Steady heat flow without stress in a plane body

Premises and conventions

A flat plate of constant thickness t covers a region Ω of the xy plane. Its material is uniform, isotropic and linearly elastic, with Young's modulus E > 0, Poisson's ratio ν, linear expansion coefficient α > 0 and thermal conductivity k > 0, all independent of temperature. The plate is free of stress at the uniform temperature T₀. The temperature T depends on x and y alone, and θ = T − T₀ is the temperature rise. The Laplacian is ∇² = ∂²/∂x² + ∂²/∂y², and a function is harmonic if its Laplacian vanishes throughout Ω.

The plate is thin and is treated in plane stress. This means that σzz = σxz = σyz = 0, that the in-plane stresses and the displacements u (along x) and v (along y) are functions of x and y, and that equilibrium and compatibility are imposed in the plane. The plate stays flat, strains and rotations are small, and no body forces act. Tension is positive. All fields are smooth enough, up to the edge, for the derivatives and integrations by parts that appear.

The strains and the local rotation ω, positive counterclockwise, are

εxx = ∂u/∂x,  εyy = ∂v/∂y,  εxy = (∂u/∂y + ∂v/∂x)/2,  ω = (∂v/∂x − ∂u/∂y)/2.  (1)

Hooke's law with thermal expansion reads

εxx = (σxx − νσyy)/E + αθ,
εyy = (σyy − νσxx)/E + αθ,
εxy = (1 + ν)σxy/E.  (2)

Along a curve with arc length s, the unit normal n = (dy/ds, −dx/ds) points to the right of the direction of travel. The outer edge is traversed counterclockwise, so that n points outward there. A bounded plate is simply connected if it has no holes; its edge is then taken to be one piecewise smooth closed curve.

At each line marked "Predict", settle on an answer before reading on.

Problem 1. When is a steady temperature harmonic?

Heat is generated in the plate at the rate q per unit volume. Each of the two faces loses heat at the rate hθ per unit area to surroundings at T₀, where h ≥ 0 is a constant. Find the equation for the steady temperature.

Solution. By Fourier's law the in-plane heat flux is −k∇θ. Conduction therefore delivers the net power kt∇²θ per unit area of plate. The source adds qt and the two faces remove 2hθ. In the steady state the three terms balance:

kt∇²θ + qt − 2hθ = 0.

Predict: which of the two processes, generation and face loss, must be switched off to leave Laplace's equation for any edge temperatures?

Both must. Division by kt gives

∇²θ = θ/ℓ² − q/k,  with ℓ = √(kt/(2h)).  (3)

For q = 0 and insulated faces (h = 0, so that 1/ℓ² = 0), the right side vanishes and θ is harmonic. Heat then enters and leaves through the edge, and the temperature may vary along that edge in any smooth way.

Problem 2. Which temperature fields allow free expansion?

Find the condition that the three in-plane strains must meet because they come from two displacements. Apply it to a plate in which every element expands without stress.

Solution. Differentiate the strains in (1) twice:

∂²εxx/∂y² = ∂³u/∂x∂y²,
∂²εyy/∂x² = ∂³v/∂x²∂y,
2∂²εxy/∂x∂y = ∂³u/∂x∂y² + ∂³v/∂x²∂y.

The third line is the sum of the first two. This is the compatibility condition

∂²εxx/∂y² + ∂²εyy/∂x² = 2∂²εxy/∂x∂y.  (4)

With all stresses zero, (2) leaves εxx = εyy = αθ and εxy = 0. Each small square grows into a slightly larger square, by an amount that depends on its own temperature.

Predict: must θ be uniform for these squares to fit together, or is less enough?

Insert the free strains in (4). The left side becomes α∇²θ and the right side is zero, so

∇²θ = 0.  (5)

A plate without stress must thus have a harmonic temperature. This necessary condition is local and holds for any shape of plate. It is the same equation that Problem 1 gave for steady conduction without sources or face loss. The next two problems show when it is also sufficient.

Problem 3. One equation for the stress

For a simply connected plate, express the three stresses through one function and find the equation that this function obeys.

Solution. Without body forces, equilibrium requires

∂σxx/∂x + ∂σxy/∂y = 0,  ∂σxy/∂x + ∂σyy/∂y = 0.  (6)

In a simply connected region, a plane vector field without divergence has a stream function. The first equation therefore gives a function G with σxx = ∂G/∂y and σxy = −∂G/∂x. The second gives a function H with σyy = ∂H/∂x and σxy = −∂H/∂y. The two expressions for σxy agree, so ∂G/∂x = ∂H/∂y, and there is a function F with G = ∂F/∂y and H = ∂F/∂x. This is the Airy function:

σxx = ∂²F/∂y²,  σyy = ∂²F/∂x²,  σxy = −∂²F/∂x∂y.  (7)

Any smooth F satisfies equilibrium through (7). Adding a linear function of x and y to F changes no stress.

Predict: when (7) and (2) are put into the compatibility condition, does Poisson's ratio survive?

Write M = ∂⁴F/∂x²∂y². After multiplication by E, the terms of (4) are

E ∂²εxx/∂y² = ∂⁴F/∂y⁴ − νM + Eα ∂²θ/∂y²,
E ∂²εyy/∂x² = ∂⁴F/∂x⁴ − νM + Eα ∂²θ/∂x²,
2E ∂²εxy/∂x∂y = −2(1 + ν)M.

The term −2νM stands on both sides and cancels. What remains is

∂⁴F/∂x⁴ + 2M + ∂⁴F/∂y⁴ = −Eα∇²θ,

or, with ∇⁴ = ∇²∇²,

∇⁴F = −Eα∇²θ.  (8)

Since ∇²F = σxx + σyy, the same equation can be written as

∇²(σxx + σyy) = −Eα∇²θ.  (9)

The temperature enters through its Laplacian, and Poisson's ratio has dropped out.

Problem 4. A free edge and a harmonic temperature

The plate is bounded and simply connected, and no traction acts on its edge. Find the boundary conditions on F. Then prove that a harmonic temperature produces no stress.

Solution. The traction on the edge has the components px = σxx nx + σxy ny and py = σxy nx + σyy ny. With (7) and n = (dy/ds, −dx/ds), the chain rule gives

px = d(∂F/∂y)/ds,  py = −d(∂F/∂x)/ds.  (10)

On a free edge both vanish, so the gradient of F is constant along the edge.

Predict: how much of F and of its gradient on the edge can be removed by adding a linear function?

All of it, because the edge is one connected curve. Subtract the linear function that has this constant gradient. The gradient of the new F vanishes on the edge, so F is constant there. Subtract that constant too. The boundary conditions are then

F = 0 and ∂F/∂n = 0 on the edge.  (11)

Now use Green's second identity for F and S = ∇²F:

∫Ω (F∇²S − S∇²F) dA = ∮ (F ∂S/∂n − S ∂F/∂n) ds.

Both boundary terms vanish by (11). Together with (8) this leaves

∫Ω (∇²F)² dA = ∫Ω F∇⁴F dA = −Eα ∫Ω F∇²θ dA.  (12)

Predict: what does (12) say about F when θ is harmonic?

The right side is zero. The left side is the integral of a continuous function that is nowhere negative, so ∇²F = 0 throughout Ω. Green's first identity, with F = 0 on the edge, then gives

∫Ω |∇F|² dA = −∫Ω F∇²F dA = 0.

Hence F is constant, and by (11) it is zero. Equation (7) gives

σxx = σyy = σxy = 0.

Combined with Problem 2, this is the central result. Under the stated premises, a uniform, isotropic, simply connected thin plate with a traction-free edge has no in-plane thermal stress if and only if its temperature is harmonic. By Problem 1, steady conduction without sources and with insulated faces meets this condition.

The equations are linear, so two temperature fields with the same Laplacian produce the same stress in such a plate: their difference is harmonic and produces none. With insulated faces, (3) and (8) give ∇⁴F = Eαq/k. The stress is then fixed by the heat sources and is independent of the edge temperatures.

Problem 5. How does the unstressed plate move?

Construct the displacement for a harmonic θ in a simply connected plate. Relate the rotation of its elements to the heat flow.

Solution. With εxx = εyy = αθ and εxy = 0, the definitions (1) give all four first derivatives of the displacement:

∂u/∂x = αθ,  ∂u/∂y = −ω,  ∂v/∂x = ω,  ∂v/∂y = αθ.

The mixed second derivatives of v must agree, and so must those of u. Therefore

∂(αθ)/∂x = ∂ω/∂y,  ∂(αθ)/∂y = −∂ω/∂x.  (13)

Predict: which pair of equations from complex analysis is this?

These are the Cauchy–Riemann equations. With ζ = x + iy, the combination f = αθ + iω is an analytic function of ζ. In a simply connected region every harmonic function has a single-valued harmonic conjugate, so ω exists and is fixed up to a constant. By Cauchy's theorem the integral of f is independent of the path, and we can set

u + iv = ∫ f(ζ) dζ,  f = αθ + iω.  (14)

Differentiation along x gives ∂u/∂x + i∂v/∂x = αθ + iω. Differentiation along y gives ∂u/∂y + i∂v/∂y = if = −ω + iαθ. All four derivatives are as required, so the stress-free state exists. The constant in ω is a rigid rotation, and the constant of integration is a rigid translation.

Next follow ω along a curve from a point A to a point B. By (13),

dω/ds = α(∂θ/∂x · dy/ds − ∂θ/∂y · dx/ds) = α ∂θ/∂n.

Predict: which thermal quantity is the integral of ∂θ/∂n along the curve proportional to?

It is proportional to the heat that crosses the curve per unit time in the direction of n, namely Q = −kt ∫ (∂θ/∂n) ds. Hence

ω(B) − ω(A) = −αQ/(kt).  (15)

The relative rotation of two elements measures the heat flow that passes between them. No heat crosses an insulated edge, so ω is constant along it, and a straight insulated edge stays straight.

Problem 6. Why must the plate have no holes?

A ring r₁ ≤ r ≤ r₂, with r the distance from the origin, has insulated faces and no sources. Its inner edge is held at θ = θ₀ ≠ 0 and its outer edge at θ = 0. Decide whether it can be free of stress.

Solution. The harmonic function with these edge values is

θ = θ₀ ln(r₂/r)/ln(r₂/r₁).

The outward heat flow through any concentric circle is

Q = −kt · 2πr · dθ/dr = 2πktθ₀/ln(r₂/r₁).

Predict: suppose that the ring has no stress, and carry (15) once around the hole. Does ω return to its starting value?

It does not. Equation (15) follows from the local relations (13), so it holds along any curve in an unstressed plate. One counterclockwise circuit changes the rotation by

Δω = −αQ/(kt) = −2παθ₀/ln(r₂/r₁).  (16)

An intact ring has a single-valued displacement and hence a single-valued rotation. The supposition is contradicted, and the ring is stressed although its temperature is harmonic. The proof of Problem 4 stops at (11): the ring has two edge curves, and one linear function cannot be chosen independently for each.

If a narrow radial slot is cut, with insulated sides that do not touch, the temperature is unchanged and the plate becomes simply connected. The stress disappears, and the two sides of the slot turn relative to each other by the angle (16).

Predict: is a zero net heat flow out of the hole enough to keep an intact ring unstressed?

It is not, because the displacement (14) must close as well. Take θ = Cx/r² with a constant C ≠ 0. This field is harmonic in the ring and carries no net heat out of the hole. It belongs to f = αC/ζ, which is single-valued, but ∮ f dζ = 2πiαC, so v would jump by 2παC in one circuit. A plate with holes has a stress-free state if and only if θ is harmonic and both Q = 0 and ∮ f dζ = 0 hold around every hole. These conditions make first ω and then u + iv single-valued.

Problem 7. The stress left by a temperature that is not harmonic

A strip 0 ≤ x ≤ L is infinitely long in y. Its temperature and stresses depend on x alone, its two edges are free, and its cross sections carry no net force and no net in-plane bending moment. Find the stress. Evaluate it for edges held at θ₁ (x = 0) and θ₂ (x = L), with face loss and without sources.

Solution. Equilibrium (6) makes σxx and σxy independent of x. They vanish at the free edges, so they vanish throughout. Equation (9) reduces to

d²σyy/dx² = −Eα d²θ/dx².

Introduce ξ = 2x/L − 1, which runs from −1 to 1, and integrate twice:

σyy = −Eα(θ − c₀ − c₁ξ).

Zero force and zero moment mean ∫σyy dξ = 0 and ∫ξσyy dξ = 0, with both integrals taken from −1 to 1. They fix the constants:

c₀ = (1/2) ∫θ dξ,  c₁ = (3/2) ∫ξθ dξ.  (17)

Predict: which profiles θ(x) leave this strip without stress?

The linear ones do, and these are the harmonic functions of a single variable. The constants (17) define the least-squares straight line through the profile, and the stress is −Eα times the departure of θ from that line.

With face loss, (3) becomes d²θ/dξ² = μ²θ, where μ = L/(2ℓ). Define θm = (θ₁ + θ₂)/2 and θd = (θ₂ − θ₁)/2. The solution with the given edge values is

θ = θm cosh(μξ)/cosh μ + θd sinh(μξ)/sinh μ.  (18)

The even term contributes to c₀ and the odd term to c₁:

c₀ = θm (tanh μ)/μ,  c₁ = 3θd(μ coth μ − 1)/μ².

At the edges ξ = ±1 the stress is therefore

σyy = −Eα[θm(1 − (tanh μ)/μ) ± θd(1 − 3(μ coth μ − 1)/μ²)],  (19)

and on the middle line ξ = 0 it is

σyy = Eαθm[(tanh μ)/μ − 1/cosh μ].  (20)

For small μ, the series tanh μ = μ − μ³/3 + … and μ coth μ = 1 + μ²/3 − μ⁴/45 + … turn (19) into

σyy = −Eαμ²(θm/3 ± θd/15) + terms of order μ⁴.

Since μ² = hL²/(2kt), the edge stress goes to zero with h. The edge temperatures stay different in this limit, and the profile (18) becomes a straight line.

Problem 8. A glass carrier panel between two edge temperatures

A rectangular carrier panel without holes covers 0 ≤ x ≤ L and −W/2 ≤ y ≤ W/2, with L = 500 mm, W = 400 mm and t = 1 mm. It is free of stress at T₀ = 300 K. The edge x = 0 is held at T₁ = 320 K and the edge x = L at T₂ = 400 K, by thermal contacts that exert no force. The other two edges and both faces are insulated, there are no sources, and the support exerts no in-plane force.

The material is a model glass with the assumed parameters E = 70 GPa, α = 4 × 10⁻⁶ K⁻¹ and k = 1 W/(m K). All numerical results below belong to this model. Find the steady temperature, the heat flow, the stress and the change of shape.

Solution. The edge rises are θ₁ = 20 K and θ₂ = 100 K. The linear field

θ = θ₁ + gx,  g = (θ₂ − θ₁)/L = 160 K/m,

is harmonic, takes both edge values and sends no heat through the edges y = ±W/2. It is the unique solution: for the difference D of two solutions, Green's first identity gives ∫Ω |∇D|² dA = 0, and D vanishes on the two held edges. The heat flow from the hot edge to the cold edge is

P = ktWg = 64 mW.

Predict: the product Eα(θ₂ − θ₁) is 22.4 MPa. What fraction of it appears as stress in the panel?

None of it appears. The panel is uniform, isotropic, simply connected and traction-free, and its temperature is harmonic. By Problem 4, σxx = σyy = σxy = 0 at every point, whatever the values of E and ν.

For the shape, choose f = α(θ₁ + gζ). Its real part is αθ and its imaginary part is ω = αgy. With the origin held fixed, (14) gives u + iv = α(θ₁ζ + gζ²/2), that is,

u = α[θ₁x + g(x² − y²)/2],  v = α(θ₁ + gx)y.  (21)

Predict: which edges stay straight, and which become curved?

At fixed y = ±W/2, v is linear in x, so the insulated edges stay straight, as Problem 5 requires. At fixed x, u contains the term −αgy²/2, so the two held edges bow. The middle of each is displaced toward positive x relative to its corners. The hot edge becomes convex and the cold edge concave. Equation (21) gives these changes:

Lengthening of the center line y = 0: αθmL = 120 µm.
Lengthening of the cold edge: αθ₁W = 32 µm.
Lengthening of the hot edge: αθ₂W = 160 µm.
Bow of either held edge, middle against corners: αgW²/8 = 12.8 µm.
Radius of curvature of either held edge: 1/(αg) = 1560 m.
Angle between the two insulated edges: αgW = 2.56 × 10⁻⁴ rad.

The last entry also follows from (15). On a path across the panel from y = −W/2 to y = W/2, the normal points along positive x, so Q = −P. The relative rotation is αP/(kt) = αgW.

For this linear temperature the stress-free state extends to three dimensions. Measure z from the midplane, add −αgz²/2 to u, keep v, and take the displacement along z to be w = αθz. All three normal strains then equal αθ. The shear strains vanish too, since ∂u/∂z + ∂w/∂x = −αgz + αgz = 0 and ∂v/∂z = ∂w/∂y = 0. The panel is thus free of all six stress components, without use of the plane-stress premise.

Problem 9. Which change puts stress into the panel?

Change the panel of Problem 8 in one respect at a time.

(a) The hot edge has the uneven temperature T₂ + δ cos(κy), with κ = 2π/W and δ = 10 K.

(b) The held edges are at the uniform temperatures T₁ and T₂, but both faces lose heat, with an assumed coefficient h = 5 W/(m² K).

Decide in each case whether stress appears.

Solution. Begin by testing each change against Problem 1.

Predict: both changes make the temperature nonlinear. Which of them gives it a Laplacian?

(a) The uneven edge changes a boundary value and leaves Laplace's equation in force. The temperature is

θ = θ₁ + gx + δ sinh(κx) cos(κy)/sinh(κL).

The second derivatives of the new term along x and y are κ² and −κ² times that term, so they cancel. Its derivative along y vanishes at y = ±W/2, as insulation requires. The field is harmonic, and by Problem 4 the in-plane stress is still zero.

The function f gains the term αδ sinh(κζ)/sinh(κL). By (14), u + iv gains

αδ[cosh(κζ) − 1]/(κ sinh(κL)).

On the hot edge this adds to u a constant and a ripple proportional to cos(κy), with the amplitude

αδ coth(κL)/κ = 2.55 µm.

(b) Face loss changes the equation itself. Here ℓ = 10 mm and μ = 25. The profile (18) is independent of y, so it satisfies the insulated side edges and is the temperature of the panel. Its Laplacian θ/ℓ² is positive, because θ₁ and θ₂ are. By Problem 2 the panel cannot be free of stress.

To obtain stress values, take the infinitely long strip of Problem 7 with the same model glass, thickness, span L and edge temperatures.

Predict: are the edges of this strip in tension or in compression?

They lie above the least-squares line of the profile, so they are in compression. Equations (19) and (20) give for the strip

σyy = −26.0 MPa at the hot edge,
σyy = −6.22 MPa at the cold edge,
σyy = 0.672 MPa on the middle line, which is in tension.

The same two edge temperatures thus stress the panel when its faces lose heat. With insulated faces the model panel carries 64 mW from its hot edge to its cold edge, bows each of these edges by 12.8 µm, and has no stress.

How much face loss does it take to stress the strip? The plot shows the stresses (19) and (20) against h for the model glass, with L = 500 mm, t = 1 mm and the edge rises θ₁ = 20 K and θ₂ = 100 K held fixed. All three vanish as h → 0 but are already appreciable at μ = 1, where h is only 0.008 W/(m² K); for large h the edge stresses approach −Eαθ₁ and −Eαθ₂, while the tension on the middle line passes through a maximum and fades.

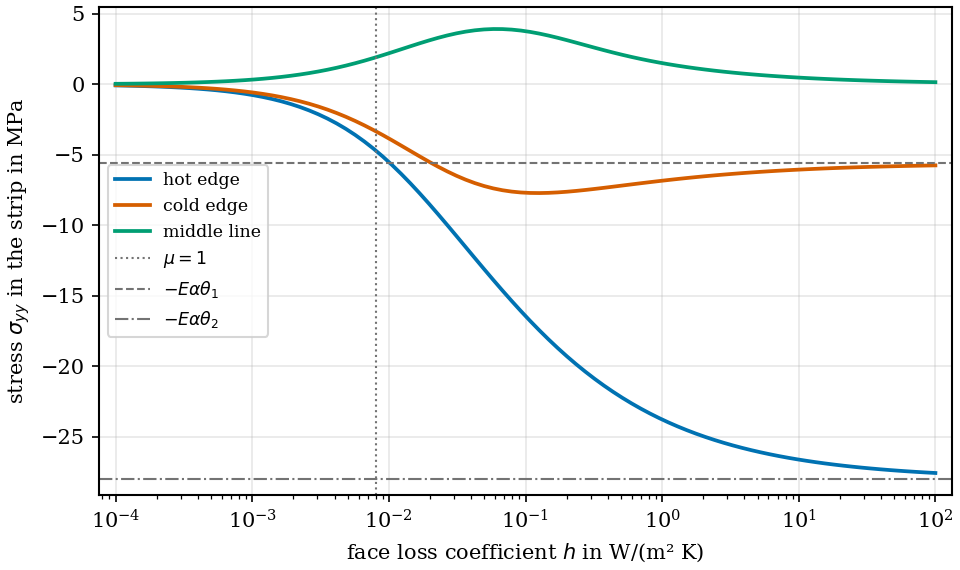

